\section*{Schottky emission from a switching electrode and its mobility-limited form}

\paragraph{Geometry and signs.}
A metal electrode fills the half-space $x<0$ and an insulating oxide lies at $x>0$. The high-resistance state of the cell is represented by a laterally uniform barrier with no filament through it, and ions and defects are held fixed while the current flows. An electron has the charge $-q$, with $q>0$. The electrode is the cathode: a field of magnitude $E$ pulls electrons towards increasing $x$. The number of electrons crossing unit area per unit time in that direction is $j$, and $J=qj$ is the magnitude of the current density. Units are SI, $T$ is the temperature, and $k$ and $h$ are the constants of Boltzmann and Planck. Energies are counted from the Fermi level of the electrode. The barrier height $\phi$ is an energy, that of the conduction-band edge at the interface without the image force.

\paragraph{The premises shared by both laws.}
\begin{enumerate}
\item The electrode is an ideal conductor with a plane surface, and its electrons are in equilibrium at $T$.
\item The oxide has one isotropic parabolic conduction band, of mass $m^*$, with twofold spin degeneracy. Electrons move classically and independently, without tunnelling or reflection at the interface. The state is steady, and no electron is created or lost in the oxide.
\item The field $E$ is uniform up to a plane $x=L$ beyond the barrier top. This plane absorbs the arriving electrons, emits none and exerts no image force.
\item The electronic polarisation of the oxide follows a moving electron and the lattice polarisation does not. The image force therefore contains the high-frequency permittivity $\varepsilon=\varepsilon_0\varepsilon_\infty$, whereas stationary charges are screened by the static permittivity $\varepsilon_0\varepsilon_s$.
\item The barrier top lies many $kT$ above the Fermi level.
\end{enumerate}
The two laws differ in one further premise, on collisions, which is stated where each is derived.

\paragraph{Why the image energy has $16\pi$ in it.}
The surface of the electrode is an equipotential. For an electron at $x$ this condition is met by adding a charge $+q$ at $-x$. By the uniqueness theorem of electrostatics, the field of this image in the oxide is the field of the induced surface charge. The two charges are $2x$ apart, so the force on the electron is $F=-q^2/[4\pi\varepsilon(2x)^2]$, directed towards the metal. The potential energy that vanishes at infinity is
\begin{equation}
U_{\rm im}(x)=\int_x^\infty F(x')\,dx'=-\frac{q^2}{16\pi\varepsilon x}.
\end{equation}
This is half the Coulomb energy of two real charges $2x$ apart. When the electron moves by $dx$ the separation changes by $2\,dx$, but the force on the electron does work over the distance $dx$.

\paragraph{Where the top lies and how far it drops.}
Adding the band edge, the field term and the image term gives the potential energy
\begin{equation}\label{eq:U}
U(x)=\phi-qEx-\frac{q^2}{16\pi\varepsilon x}.
\end{equation}
Its derivative $U'=-qE+q^2/(16\pi\varepsilon x^2)$ has one zero for $x>0$. Since $U''=-q^2/(8\pi\varepsilon x^3)$ is negative, $U$ is concave and this zero is the maximum. Its position $x_m$ and height $U_m$ are
\begin{equation}\label{eq:top}
x_m=\sqrt{\frac{q}{16\pi\varepsilon E}},\qquad
U_m=\phi-\Delta\phi,\qquad
\Delta\phi=2qEx_m=\sqrt{\frac{q^3E}{4\pi\varepsilon}}.
\end{equation}
The factor 2 arises because the field term and the image term are equal at $x_m$. We shall use the reduced lowering $s$ and the length $\lambda$ over which the field does the work $kT$:
\begin{equation}\label{eq:s}
s=\frac{\Delta\phi}{kT},\qquad \lambda=\frac{kT}{qE},\qquad x_m=\frac{s\lambda}{2}.
\end{equation}
With $x=x_me^\theta$ the two terms become $-\frac12\Delta\phi\,e^{\theta}$ and $-\frac12\Delta\phi\,e^{-\theta}$, so that
\begin{equation}\label{eq:shape}
\frac{U-U_m}{kT}=-s(\cosh\theta-1).
\end{equation}
The shape of the barrier, in units of $x_m$ and $kT$, is thus fixed by the single number $s$.

\paragraph{Why Boltzmann statistics serve for electrons from a metal.}
A state of energy $zkT$ has the equilibrium occupation $1/(e^z+1)$, which for $z>0$ lies between $e^{-z}(1-e^{-z})$ and $e^{-z}$. Every state at the top has $z\ge U_m/kT$. Replacing its occupation by $e^{-z}$ therefore makes a relative error of at most $e^{-U_m/kT}$, which is small by premise 5. There are $2/h^3$ states per unit volume of phase space, and each of the three momentum integrals gives $\sqrt{2\pi m^*kT}$. In equilibrium with the electrode the density at the top would be
\begin{equation}\label{eq:nm}
n_m=N_c\,e^{-U_m/kT},\qquad N_c=2\left(\frac{2\pi m^*kT}{h^2}\right)^{3/2}.
\end{equation}

\paragraph{Where $T^2$ comes from.}
For the emission law the further premise is that electrons suffer no collision between the electrode and the top, and that none returns after passing it. By Liouville's theorem the occupation is then constant along a trajectory. A state at $x_m$ with $p_x>0$ can be traced back to the electrode, because $U<U_m$ along the way, and so it has the equilibrium occupation. A state with $p_x<0$ would have come from the far side and is empty. Weighting the occupied states with their velocity $p_x/m^*$ gives
\begin{equation}
J_R=\frac{2q}{h^3}\,e^{-U_m/kT}\int_0^\infty\frac{p_x}{m^*}\,e^{-p_x^2/2m^*kT}dp_x
\left[\int_{-\infty}^{\infty}e^{-p^2/2m^*kT}dp\right]^2 .
\end{equation}
The first integral equals $kT$, and the squared bracket, from the two transverse directions, equals $2\pi m^*kT$. Each supplies one power of $T$. With \eqref{eq:top} the result is the Schottky emission law,
\begin{equation}\label{eq:JR}
J_R=A^*T^2\exp\left[-\frac{\phi-\sqrt{q^3E/4\pi\varepsilon}}{kT}\right],\qquad
A^*=\frac{4\pi qm^*k^2}{h^3}.
\end{equation}
The mass in $A^*$ is that of the oxide, because the states were counted at $x_m$. Dividing by \eqref{eq:nm} puts the law in the form of charge times density times velocity:
\begin{equation}\label{eq:vR}
J_R=qn_mv_R,\qquad v_R=\sqrt{\frac{kT}{2\pi m^*}}=\frac{\bar v}{4},
\end{equation}
where $\bar v=\sqrt{8kT/\pi m^*}$ is the mean speed of the Maxwell distribution.

\paragraph{What replaces free flight.}
For the mobility-limited law the further premise is that collisions keep the electrons close to a local Maxwell distribution at $T$, with a mobility $\mu$ independent of position and field. The flux is then the sum of diffusion and of drift under the force $-U'$:
\begin{equation}\label{eq:dd}
j=-D\,n'-\frac{\mu}{q}\,nU',\qquad D=\frac{\mu kT}{q}.
\end{equation}
The second relation is Einstein's, and follows from requiring $j=0$ for the equilibrium density $n\propto e^{-U/kT}$. At $x_m$ the force vanishes, so the current across the top is carried by diffusion. Its value depends on the density gradient there, and \eqref{eq:dd} has to be solved across the barrier to find it. Put $y=(n/N_c)\,e^{U/kT}$, which equals 1 in equilibrium with the electrode. Since $y'=(n'+nU'/kT)\,e^{U/kT}/N_c$, equation \eqref{eq:dd} becomes
\begin{equation}\label{eq:y}
j\,e^{(U-U_m)/kT}=-D\,n_m\,y'.
\end{equation}
By premise 2 the flux $j$ does not depend on $x$, so this equation can be integrated directly.

\paragraph{Where the contact condition is imposed.}
The energy \eqref{eq:U} tends to $-\infty$ as $x\to0$, so the equilibrium density has no finite value at the surface itself. We impose equilibrium with the electrode, $y=1$, at a plane $x_c$ with $0<x_c<x_m$, where $U$ is still many $kT$ above the Fermi level. The absorbing plane has $y(L)=0$. Integration of \eqref{eq:y} between these planes gives
\begin{equation}\label{eq:j}
j=\frac{Dn_m}{\tilde w},\qquad \tilde w=\int_{x_c}^{L}e^{(U-U_m)/kT}dx .
\end{equation}
The length $\tilde w$ is a thermal width of the barrier: each point counts with a weight that falls by a factor $e$ for every $kT$ by which it lies below the top.

Let $w$ be the same integral taken from $0$ to $\infty$, and let $t_c=[U_m-U(x_c)]/kT$. Below $x_c$ the integrand is smaller than $e^{-t_c}$, because $U$ rises there. Beyond $L$ it is smaller than $e^{s-x/\lambda}$, because the image term is negative. Hence
\begin{equation}\label{eq:bound}
0<w-\tilde w<x_c\,e^{-t_c}+\lambda\,e^{s-L/\lambda}.
\end{equation}
We require the right-hand side to be small compared with $w$ and replace $\tilde w$ by $w$. The current then depends on neither $x_c$ nor $L$.

\paragraph{The width integral in closed form.}
Insert \eqref{eq:shape} and $dx=x_me^\theta d\theta$. In $e^\theta=\cosh\theta+\sinh\theta$ the odd part integrates to zero over the whole $\theta$ axis, which leaves
\begin{equation}\label{eq:w}
w=2x_m\int_0^\infty\cosh\theta\;e^{-s(\cosh\theta-1)}d\theta=2x_m\,e^sK_1(s).
\end{equation}
Here $K_\nu(s)=\int_0^\infty\cosh(\nu\theta)\,e^{-s\cosh\theta}d\theta$ is the modified Bessel function of the second kind. With $2x_m=s\lambda$ this reads
\begin{equation}\label{eq:G}
w=\lambda\,G(s),\qquad G(s)=s\,e^sK_1(s).
\end{equation}
The velocity that takes the place of $v_R$ is $v_D=D/w$. Since $D/\lambda=\mu E$, it equals $\mu E/G$, and $J_D=qn_mv_D$ is the mobility-limited law,
\begin{equation}\label{eq:JD}
J_D=\frac{q\mu EN_c}{G(s)}\exp\left[-\frac{\phi-\sqrt{q^3E/4\pi\varepsilon}}{kT}\right]
=\frac{q\mu EN_c\,e^{-\phi/kT}}{sK_1(s)} .
\end{equation}
The first form has the exponent of \eqref{eq:JR}, with the prefactor $A^*T^2$ replaced by $q\mu EN_c/G$.

\paragraph{Bounds on $G$.}
Integrate \eqref{eq:w} by parts, with $\cosh\theta\,d\theta=d(\sinh\theta)$. The boundary terms vanish and the integrand becomes $s\sinh^2\theta\;e^{-s(\cosh\theta-1)}$. Now put $t=s(\cosh\theta-1)$, so that $dt=s\sinh\theta\,d\theta$ and $s\sinh\theta=\sqrt{t(t+2s)}$. The result is
\begin{equation}\label{eq:Gt}
G(s)=\int_0^\infty\sqrt{t(t+2s)}\;e^{-t}\,dt .
\end{equation}
Thus $G(0)=1$, and $G$ increases with $s$. The square root is larger than each of $t$ and $\sqrt{2st}$ and smaller than their sum. With the weight $e^{-t}$ these two integrate to $1$ and $\sqrt{\pi s/2}$, so for $s>0$
\begin{equation}\label{eq:Gb}
\max\left(1,\sqrt{\pi s/2}\right)<G(s)<1+\sqrt{\pi s/2}.
\end{equation}
The growth of $G$ is algebraic, whereas that of $e^s$ is exponential. For $s\gg1$ the ratio of the two bounds tends to 1, and
\begin{equation}
J_D\simeq q\mu EN_c\sqrt{\frac{2}{\pi s}}\;e^{-(\phi-\Delta\phi)/kT}.
\end{equation}
Because $s\propto E^{1/2}$, the prefactor in this limit varies as $E^{3/4}$.

\paragraph{When the prefactor is $q\mu EN_c$.}
Setting $G=1$ in \eqref{eq:JD} gives
\begin{equation}\label{eq:J0}
J_0=q\mu EN_c\,e^{-(\phi-\Delta\phi)/kT}=G\,J_D .
\end{equation}
This is the current over a triangular barrier $U=U_m-qEx$ that starts at the contact with the lowered height, since its width integral is $\lambda$. The image force rounds the top as well as lowering it, and the wider top reduces the current by the factor $G$. By \eqref{eq:Gb}, $J_D<J_0$, and $J_D/J_0\to1$ as $s\to0$. Differentiating \eqref{eq:Gt} gives
\begin{equation}\label{eq:Gp}
G'(s)=\int_0^\infty\sqrt{\frac{t}{t+2s}}\;e^{-t}\,dt ,
\end{equation}
so $G'(0)=1$. To first order in $s$, therefore, $G$ cancels the gain $e^s$ from the lowering, and $J_D$ takes the ohmic form $q\mu EN_c\,e^{-\phi/kT}$. This form rests on replacing $\tilde w$ by $w$, so it describes the current provided $L\gg\lambda$ still holds, that is, $E\gg kT/qL$.

\paragraph{Which density drifts away, and what field it makes.}
Integrating \eqref{eq:y} from $x$ to $L$ gives the density profile
\begin{equation}\label{eq:n}
n(x)=\frac{j}{D}\int_x^L e^{[U(x')-U(x)]/kT}dx' .
\end{equation}
For $x\gg x_m$ and $L-x\gg\lambda$ the slope of $U$ is $-qE$ and the integral tends to $\lambda$, so $n=j/\mu E=n_m/G$. The electrons that move off with the drift velocity $\mu E$ thus have the density $n_m/G$, which is the meaning of the factor $1/G$ in \eqref{eq:JD}.

The profile also gives a test of premise 3. By \eqref{eq:y}, $y$ decreases from 1, so $n\le n_me^{t_c}$ between $x_c$ and $x_m$. Beyond the top the integral in \eqref{eq:n} decreases with $x$, because $U$ is concave and the range shrinks, so $n\le n(x_m)\le n_m$ there. By Gauss's law the electrons between $x_c$ and $L$ change the field by no more than
\begin{equation}\label{eq:dE}
\delta E=\frac{qn_m}{\varepsilon_0\varepsilon_s}\left(x_me^{t_c}+L\right).
\end{equation}
Their space charge is consistent with a uniform field when $\delta E\ll E$.

\paragraph{Which length the mean free path is compared with.}
Let the scattering be isotropic, with a free path $\ell$ independent of the speed $v$, so that the relaxation time is $\tau=\ell/v$. In the relaxation-time form of the Boltzmann equation, a density gradient changes the local Maxwell distribution $f_0$ by $-\tau v_x\,\partial f_0/\partial x$ to first order. Multiplying by $v_x$ and summing over velocities gives $D=\langle\tau v_x^2\rangle=\ell\bar v/3$. With \eqref{eq:vR},
\begin{equation}\label{eq:ratio}
\ell=\frac{3D}{4v_R},\qquad \frac{J_D}{J_R}=\frac{v_D}{v_R}=\frac{4\ell}{3w}.
\end{equation}
The two laws give equal currents at $\ell=3w/4$, so the length that decides between them is the thermal width $w$.

By \eqref{eq:w} the ratio $w/x_m=2G/s$ decreases steadily with $s$, and by \eqref{eq:Gb} it runs from infinity to zero. The lengths $3w/4$ and $x_m$ therefore coincide at one value of $s$, the root of $e^sK_1(s)=2/3$, which is $s_*=4.16$. For $s<s_*$ the condition $\ell<x_m$ is sufficient for $v_D<v_R$. For $s>s_*$ there is a range $3w/4<\ell<x_m$ in which the free path is shorter than the distance to the top and yet $v_R$ is the smaller velocity.

\paragraph{How the two laws are joined.}
To connect the limits we adopt a matching rule as an additional premise. Equation \eqref{eq:y} holds on each side of $x_m$, and across that plane each side emits with the velocity $v_R$, at its own value of $y$. Call these values $y_-$ on the electrode side and $y_+$ on the far side, and let $w_-$ and $w_+$ be the parts of $w$ on the two sides. The three stages then obey
\begin{equation}
1-y_-=\frac{jw_-}{Dn_m},\qquad y_--y_+=\frac{j}{v_Rn_m},\qquad y_+=\frac{jw_+}{Dn_m}.
\end{equation}
On adding them, $y_-$ and $y_+$ drop out and $w_-+w_+=w$ remains, so $1=(j/n_m)(1/v_R+1/v_D)$. Hence
\begin{equation}\label{eq:J}
J=\left(\frac1{J_R}+\frac1{J_D}\right)^{-1}
=\frac{A^*T^2}{1+3w/4\ell}\;e^{-(\phi-\Delta\phi)/kT}.
\end{equation}
This tends to the emission law \eqref{eq:JR} for $\ell\gg w$ and to the mobility-limited law \eqref{eq:JD} for $\ell\ll w$. Both stages act on the same density $n_m$, which is why the same exponential multiplies both limits.

\paragraph{What the slopes measure.}
At fixed $T$ the variable $s$ is proportional to $\sqrt{E/\varepsilon}$, and \eqref{eq:JR} gives $d\ln J_R/ds=1$. For \eqref{eq:JD} use $E\propto s^2$ and the Bessel identity $d(sK_1)/ds=-sK_0$:
\begin{equation}\label{eq:slopes}
\frac{d\ln(J_D/E)}{ds}=\frac{K_0}{K_1},\qquad
\frac{d\ln J_D}{ds}=\frac2s+\frac{K_0}{K_1}.
\end{equation}
The first slope also equals $1-G'/G$. The integrand of \eqref{eq:Gp} is that of \eqref{eq:Gt} divided by $t+2s$, so $0<G'/G<1/2s$. The first slope is therefore below 1 and the second above 1. If a local slope $\sigma$ with respect to $s$ is attributed to the lowering alone, it yields the apparent dielectric constant $\varepsilon_\infty/\sigma^2$. For a mobility-limited current, a plot of $\ln(J_D/E)$ against $\sqrt E$ thus overestimates $\varepsilon_\infty$, and a plot of $\ln J_D$ underestimates it.

At fixed $E$, with $\phi$ and $\varepsilon$ independent of temperature, the same identity and $s=\Delta\phi/kT$ give the activation energies
\begin{equation}\label{eq:act}
-\frac{d\ln(J_R/T^2)}{d(1/kT)}=\phi-\Delta\phi,\qquad
-\frac{d\ln(J_D/\mu N_c)}{d(1/kT)}=\phi-\frac{K_0}{K_1}\,\Delta\phi .
\end{equation}

\paragraph{Illustration: a model Pt/SrTiO$_3$ junction in the high-resistance state.}
Let the Pt electrode be the cathode, with $E=100$ kV/cm in the oxide, at $300$ K and $400$ K. For SrTiO$_3$ we take the compiled values $\varepsilon_\infty=5.2$ (Pishtshev 2010) and, at room temperature, $\varepsilon_s=310$ (Hong 2013) and the lattice constant $a=3.905$~\AA\ (Zhang 2017). The assumed parameters of the model are $\phi=0.8$ eV, $m^*=3$ free-electron masses, $\mu=5$ cm$^2$/(V\,s), $L=100$ nm and a contact plane at $x_c=a$. All of these quantities are assumed independent of temperature and field. The results are those of this model.

Equation \eqref{eq:top} gives $x_m=2.63$ nm, $\Delta\phi=52.6$ meV and $U_m=0.747$ eV, and \eqref{eq:JR} gives $A^*=361$ A\,cm$^{-2}$\,K$^{-2}$. The quantities that depend on temperature follow from \eqref{eq:s}, \eqref{eq:G}, \eqref{eq:ratio} and the four expressions for the current.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $300$ K & $400$ K\\
\hline
$s$ & $2.04$ & $1.53$\\
$G$ & $2.08$ & $1.88$\\
$w$ (nm) & $5.38$ & $6.47$\\
$\ell$ (nm) & $0.624$ & $0.721$\\
$J_R$ (A/cm$^2$), from \eqref{eq:JR} & $9.03 \times 10^{-6}$ & $0.0221$\\
$J_0$ (A/cm$^2$), from \eqref{eq:J0} & $2.91 \times 10^{-6}$ & $0.00616$\\
$J_D$ (A/cm$^2$), from \eqref{eq:JD} & $1.40 \times 10^{-6}$ & $0.00329$\\
$J$ (A/cm$^2$), from \eqref{eq:J} & $1.21 \times 10^{-6}$ & $0.00286$\\
\hline
\end{tabular}
\end{center}

At $400$ K the top lies $21.7\,kT$ and the contact plane $18.0\,kT$ above the Fermi level, as the statistics require. At that temperature the bound \eqref{eq:bound} amounts to $0.14$ per cent of $w$, and \eqref{eq:dE} gives $\delta E/E=9.4 \times 10^{-8}$. Both ratios are smaller at $300$ K.

At both temperatures $\ell$ is below $x_m$ and below $3w/4$, so diffusion is the slower stage. At $300$ K the joined current $J$ is $87$ per cent of $J_D$, while the emission law exceeds $J$ by a factor of $7.5$ and $J_0$ exceeds it by a factor of $2.4$. For the mobility-limited current at this temperature, \eqref{eq:act} gives an activation energy of $0.757$ eV. The slopes \eqref{eq:slopes} give an apparent dielectric constant of $7.8$ from $\ln(J_D/E)$ and of $1.6$ from $\ln J_D$, on either side of the value $5.2$ that enters the image force.

The two laws cross at $\ell=3w/4=4.03$ nm, where the joined current is half of either. The figure shows $J_R$, $J_D$ and $J$ against the free path, which is varied through $\mu$, at $300$ K and $E=100$ kV/cm with the other parameters held fixed. The model junction, with $\ell=0.624$ nm, lies on the side where $J$ follows $J_D\propto\ell$, whereas for long free paths $J$ levels off at $J_R$.

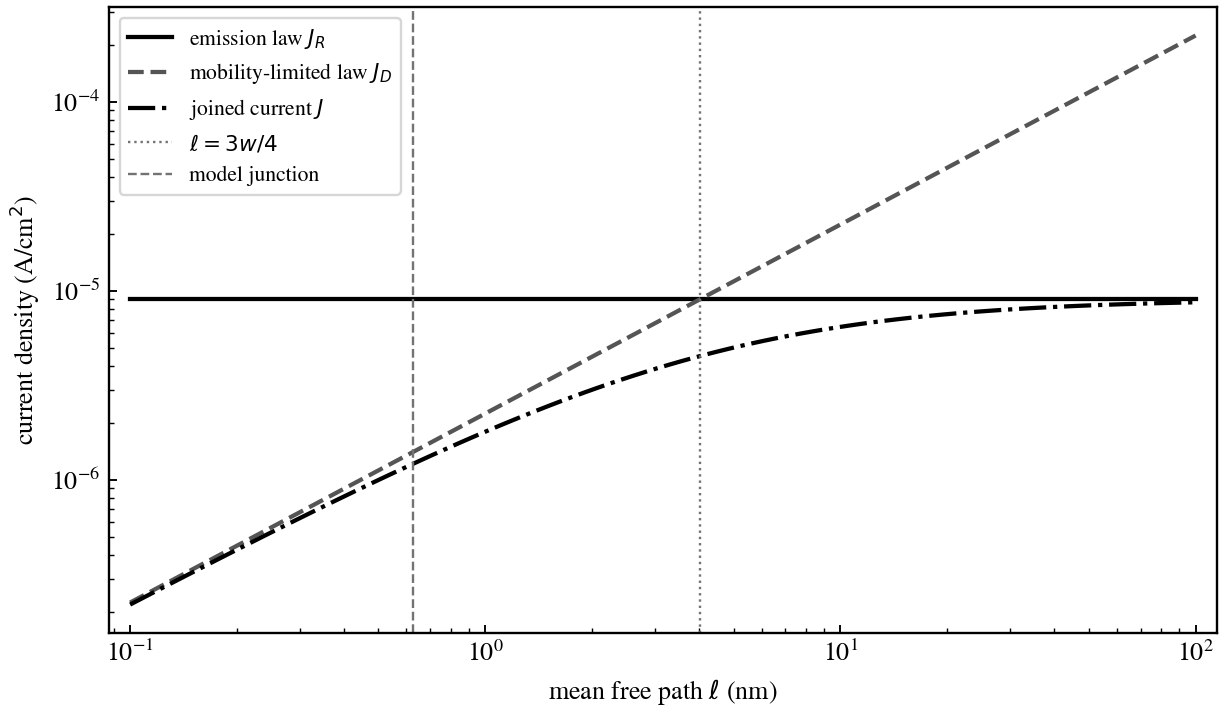

